\section*{Migration of copper ions in a filling nickel--copper mould}

\textbf{Lecturer.} Copper is the minority metal A and nickel the majority metal B in a mould of depth $L$. The deposit has height $h$ above the mould floor, and a stagnant layer of thickness $d$ lies outside the mouth. Copper ions therefore diffuse over the length
\begin{equation}
\ell = d+L-h .
\end{equation}
The premises are insulating vertical walls, still liquid, transport in one dimension through recess and outer layer, and a deposit surface so slow that each flux is the same at every point of the path. Both metals are deposited from divalent ions, so $n=2$, and no other electrode reaction runs. The current density $i$, counted positive, is constant.

\textbf{Student.} And copper is diffusion limited, so its concentration at the deposit surface is zero.

\textbf{Lecturer.} Yes. With bulk concentration $c_A$ and diffusivity $D_A$, its flux toward the deposit is $N_A=D_Ac_A/\ell$. The total metal flux is $J=i/(nF)$. The mole fraction of copper in the layer deposited at height $h$ is the ratio of the two:
\begin{equation}
x_0(h)=\frac{N_A}{J}=\frac{K}{d+L-h},\qquad K=\frac{nFD_Ac_A}{i}.
\label{eq:base}
\end{equation}
Its average over the thickness is
\begin{equation}
\bar x_0=\frac1L\int_0^L\frac{K\,dh}{d+L-h}=\frac{K}{L}\ln\!\left(1+\frac Ld\right).
\label{eq:avg}
\end{equation}
If the molar volumes of the two metals are equal, equal thicknesses hold equal amounts of metal, and $\bar x_0$ is also the mole fraction of the whole deposit. A mole fraction cannot exceed 1, and the shortest path is $d$, so the result requires $K\le d$.

\textbf{Student.} I object to the flux. Cu(II) is charged, and a current is flowing through the solution. There must be an electric field, and it must pull copper toward the cathode. Your formula has no field in it.

\textbf{Lecturer.} That is the assumption to examine. It enters in one place, the step $N_A=D_A\,da/dy$, where $a(y)$ is the local copper concentration and $y$ runs from the deposit surface into the solution. For a dilute, fully dissociated electrolyte the Nernst--Planck law gives instead
\begin{equation}
N_A=D_A\left(\frac{da}{dy}+a\frac{d\psi}{dy}\right),\qquad \psi=\frac{2F\phi}{RT},
\label{eq:np}
\end{equation}
with $\phi$ the potential in the solution and $N_A$ positive toward the deposit.

\textbf{Student.} Then you need $\phi$, and for that you need the conductivity, the temperature and the cell voltage.

\textbf{Lecturer.} The anion supplies it. Let the anion be divalent, with local concentration $s(y)$ and bulk value $S$. It neither reacts nor moves in the steady state, so its diffusion balances its migration:
\begin{equation}
\frac{ds}{dy}=s\,\frac{d\psi}{dy}.
\label{eq:anion}
\end{equation}
The gradient of $\psi$ is thus the gradient of $\ln s$, and temperature has dropped out.

\textbf{Student.} That trades an unknown potential for an unknown anion profile.

\textbf{Lecturer.} Electroneutrality fixes the profile. Let the cations be copper, nickel and possibly an inert divalent ion M that is not reduced. All charges have magnitude 2, so the cation concentrations add up to $s$. Divide each cation's flux by its diffusivity and add. M has zero flux, which leaves
\begin{equation}
\frac{N_A}{D_A}+\frac{N_B}{D_B}=\frac{ds}{dy}+s\frac{d\psi}{dy}=2\frac{ds}{dy}.
\end{equation}
The left side does not depend on $y$, so $s$ is a straight line:
\begin{equation}
s(y)=S-g(\ell-y),\qquad g=\frac12\left(\frac{N_A}{D_A}+\frac{N_B}{D_B}\right).
\label{eq:line}
\end{equation}

\textbf{Student.} So nickel, which carries the rest of the current, sets part of the field that acts on copper.

\textbf{Lecturer.} Through $N_B$ in $g$, yes. Now put \eqref{eq:anion} into \eqref{eq:np} and multiply by $s$. The right side becomes a single derivative:
\begin{equation}
N_A\,s=D_A\frac{d(as)}{dy}.
\end{equation}
Integrate from $y=0$, where $a=0$, to $y=\ell$, where $a=c_A$ and $s=S$:
\begin{equation}
N_A\,\ell\left(S-\frac{g\ell}{2}\right)=D_Ac_AS .
\label{eq:flux}
\end{equation}
For $g\ell\ll S$ this returns the flux we began with. The anion is depleted near the cathode, its mean concentration along the path is below $S$, and the copper flux rises in the same proportion.

\textbf{Student.} But $g$ contains $N_A$, the very flux you want.

\textbf{Lecturer.} Write $N_A=xJ$ and $N_B=(1-x)J$, and define $r=D_A/D_B$ and $u=J\ell/(4SD_A)$. Equation \eqref{eq:flux} becomes
\begin{equation}
x\left\{1-u\,[\,x+r(1-x)\,]\right\}=x_0 .
\end{equation}
This is a quadratic in $x$ at most. The root that tends to $x_0$ as $u\to0$ is
\begin{equation}
x=\frac{2x_0}{1-ur+\sqrt{(1-ur)^2-4u(1-r)x_0}} .
\label{eq:full}
\end{equation}
To first order in $u$ we may put $x_0$ for $x$ inside the square bracket, and $x=x_0+\delta$ with $\delta=u\,x_0\,[x_0+r(1-x_0)]$. Now look at the product $ux_0$.

\textbf{Student.} $u$ is proportional to $J\ell$, and $x_0=D_Ac_A/(J\ell)$. They cancel, and $ux_0=c_A/(4S)$.

\textbf{Lecturer.} So the first correction is
\begin{equation}
\delta(h)=\frac{c_A}{4S}\,\bigl[\,r+(1-r)\,x_0(h)\,\bigr].
\label{eq:delta}
\end{equation}
The bracket equals $r(1-x_0)+x_0$, which is positive, so migration adds copper at every height.

\textbf{Student.} I expected the correction to be worst at the floor, where the ions have the longest way through the field.

\textbf{Lecturer.} As a fraction of $x_0$ it does contain the path length, through $u$. But $x_0$ itself falls as $1/\ell$, and the product loses that factor. With equal diffusivities, $r=1$, the offset is $c_A/(4S)$ at every height. For any $r$, the slope of the profile becomes
\begin{equation}
\frac{d(x_0+\delta)}{dh}=\frac{dx_0}{dh}\left[1+(1-r)\frac{c_A}{4S}\right].
\label{eq:slope}
\end{equation}
For $r=1$ the first correction shifts the composition and leaves its gradient as it was.

\textbf{Student.} Then the average must be simple too.

\textbf{Lecturer.} Equation \eqref{eq:delta} is linear in $x_0$, so averaging replaces $x_0$ by $\bar x_0$:
\begin{equation}
\bar\delta=\frac{c_A}{4S}\,\bigl[\,r+(1-r)\,\bar x_0\,\bigr].
\label{eq:davg}
\end{equation}

\textbf{Student.} Give me numbers for the 100 $\mu$m mould. A quarter of a concentration ratio may be nothing.

\textbf{Lecturer.} Take a model bath with these assumed parameters: $d=50$ $\mu$m, $i=10$ mA\,cm$^{-2}$, $D_A=600$ and $D_B=500$ $\mu$m$^2$\,s$^{-1}$, $c_A=10$ and $c_B=500$ mol\,m$^{-3}$. There is no inert salt at first, so $S=c_A+c_B$. Then $K=11.6$ $\mu$m, which is less than $d$, as required. Equations \eqref{eq:base}, \eqref{eq:delta} and \eqref{eq:full}, with their thickness averages, give these copper contents in atomic per cent:

\begin{center}
\begin{tabular}{lcccc}
Position & $x_0$ & $\delta$ & $x_0+\delta$ & $x$ from \eqref{eq:full}\\
\hline
Floor, $h=0$ & 7.72 & 0.581 & 8.30 & 8.35\\
Mouth, $h=L$ & 23.2 & 0.566 & 23.7 & 23.7\\
Average & 12.7 & 0.576 & 13.3 & 13.3
\end{tabular}
\end{center}

\textbf{Student.} In relative terms?

\textbf{Lecturer.} The first correction is 7.5\,\% of $x_0$ at the floor, 2.4\,\% at the mouth and 4.5\,\% of the average. Your expectation about the floor holds for the relative correction. By \eqref{eq:slope} the slope changes by −0.098\,\%.

\textbf{Student.} You stopped at first order. How do I know the rest is not just as large?

\textbf{Lecturer.} Compare the last two columns. The full change of the average, from \eqref{eq:full}, is 0.606 atomic per cent, and $\bar\delta$ supplies 95.1\,\% of it.

The height $h$ runs from the floor to the mouth in the plot of the full and first-order migration corrections, each as a percentage of $x_0$, for the model bath without inert salt at $d=50$ $\mu$m and $i=10$ mA\,cm$^{-2}$. Both corrections fall toward the mouth. The first-order line lies below the full result, and the gap is widest at the floor, where it is 0.6\,\% of $x_0$.

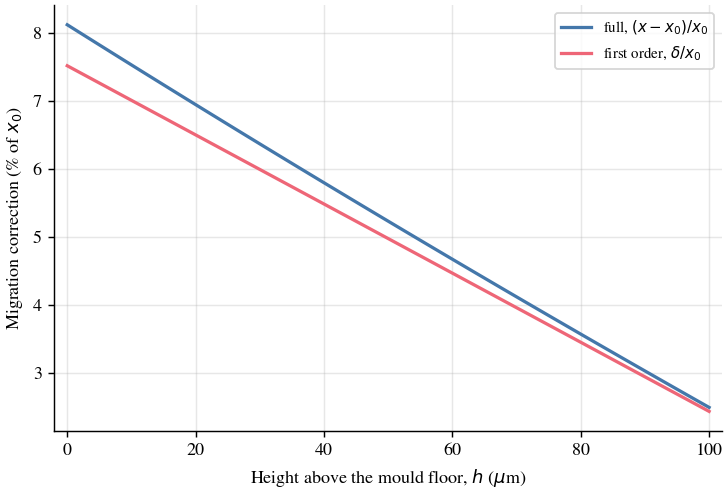

\textbf{Student.} Could the nickel have run out at the deposit surface? Then $i$ could not be held.

\textbf{Lecturer.} Check the fall of the anion concentration, $g\ell$. Here $D_B<D_A$, so $g\le J/(2D_B)$ for every $x$ between 0 and 1. The fall is therefore at most
\begin{equation}
\frac{J(d+L)}{2D_B}=77.7\ \text{mol\,m}^{-3},
\end{equation}
which is less than $S=510$ mol\,m$^{-3}$. Without M and with $a=0$ at the surface, the nickel concentration there equals $s(0)$, so it stays positive throughout the filling.

\textbf{Student.} Then I would reduce the migration by lowering the current. A weaker current means a weaker field.

\textbf{Lecturer.} It also means more time for copper to diffuse in per mole of metal deposited. In \eqref{eq:delta} the current survives only inside $x_0$, and for $r=1$ not at all. Go the other way and double the current to 20 mA\,cm$^{-2}$. The average $\bar x_0$ halves to 6.36 atomic per cent, while $\bar\delta$ goes from 0.576 to 0.582. The relative correction of the average rises to 9.2\,\%.

\textbf{Student.} So a lower current reduces the relative error but leaves the offset in place. What removes the offset?

\textbf{Lecturer.} A larger $S$ at fixed $c_A$. Add the inert salt of M, with bulk concentration $c_M$, so that
\begin{equation}
S=c_A+c_B+c_M .
\end{equation}
With an assumed $c_M=1000$ mol\,m$^{-3}$ and the original current, $\bar\delta$ falls to 0.194 atomic per cent, or 1.5\,\% of $\bar x_0$.

\textbf{Student.} But now M takes up some of the positive charge at the surface. Your nickel check no longer applies as it stands.

\textbf{Lecturer.} Correct, so repeat it. M has zero flux, and with \eqref{eq:anion} this means that the product of its concentration and $s$ is constant along the path. At the surface its concentration is $c_MS/s(0)$, and nickel has the remainder, $s(0)-c_MS/s(0)$. Using the largest possible fall of $s$, that remainder is at least 378 mol\,m$^{-3}$. It is positive, so the current can still be held.

\textbf{Student.} Then my objection stands for the bath without M, and the original formula is what remains when $S$ grows without bound.

\textbf{Lecturer.} At fixed $c_A$, $i$ and $\ell$, yes, as long as diffusion alone can supply the nickel, which requires $c_B>(1-x_0)J\ell/D_B$. The field-free formula is the limit $S\to\infty$, and the first step away from it is
\begin{equation}
x(h)\simeq\frac{K}{d+L-h}+\frac{c_A}{4S}\left[r+(1-r)\frac{K}{d+L-h}\right].
\end{equation}